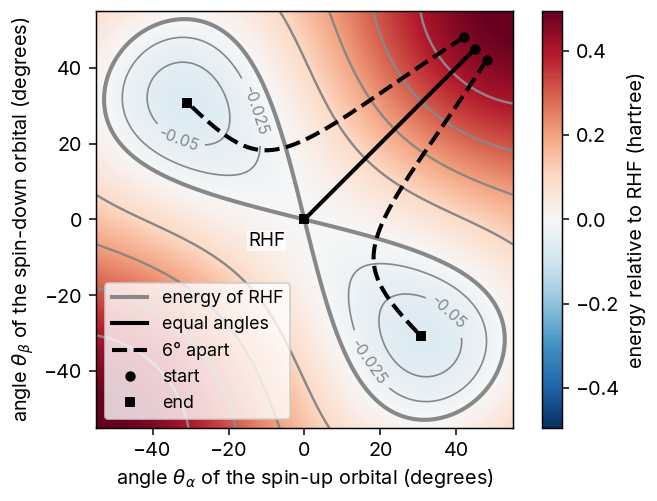

A map like this shows energy against the variables an optimizer adjusts, with its routes drawn on top. Here the search is for the orbitals of H₂ stretched to 3.0 bohr, in a minimal basis (STO-3G). Each electron's orbital mixes the bonding function $g$ with the antibonding $u$, as $\cos\theta\,g+\sin\theta\,u$. Restricted Hartree–Fock (RHF) has both angles at zero. The black lines follow continuous steepest descent in the two angles.

**1. Classify the stationary points.** Follow the thick grey contour to the point marked RHF. It crosses itself there, which marks a saddle: the energy rises in some directions and falls in others. Closed contours around the blue basins mark minima.

**2. Turn the crossing into numbers.** Follow the steep branch of the thick contour upwards from RHF. By the time it has climbed 20°, it has moved about 5° to the left. The sum of the angles is then 15° and their difference 25°. Close to the saddle,

$$\Delta E\approx a(\theta_\alpha+\theta_\beta)^2-b(\theta_\alpha-\theta_\beta)^2 .$$

On this contour $\Delta E=0$, so $a/b\approx(25/15)^2\approx2.8$. The uphill curvature is nearly three times the downhill one.

**3. Read the routes as dynamics.** In steepest descent near the saddle, the sum therefore decays 2.8 times as fast as the difference grows. While the difference doubles, the sum shrinks by a factor of $2^{2.8}\approx7$. A run with a small difference is drawn towards RHF first and escapes later. The bend in each dashed line shows this change of direction.

**4. See what the starting guess controls.** Compare the three starting dots with the squares where their routes end.

- *Equal angles:* both orbitals feel the same force, so they stay equal. The solid route can't leave the diagonal, and it stops at the saddle.
- *Sign of the offset:* this selects the basin. Exchanging the two spins reflects the map across the diagonal, so the basins are equally deep.
- *Size of the offset:* a smaller one would make the route pass closer to RHF. The gradient is small there, so a loose convergence threshold could end the run before it escapes.

**5. Translate the endpoint back into orbitals.** Read the two angles at either dashed endpoint and compare their signs. That relation puts more spin-up density on one atom and more spin-down density on the other. This is an unrestricted Hartree–Fock solution; the exact singlet ground state has no such spin pattern. The lower energy comes with a mixture of singlet and triplet.

For a calculation of your own, the map suggests a test. After convergence, rotate the two spin orbitals slightly in opposite directions, then reverse both rotations. If the energy is lower both ways, as it is on either side of RHF here, it curves downwards and you haven't reached a minimum. Restart from one of the rotated pairs.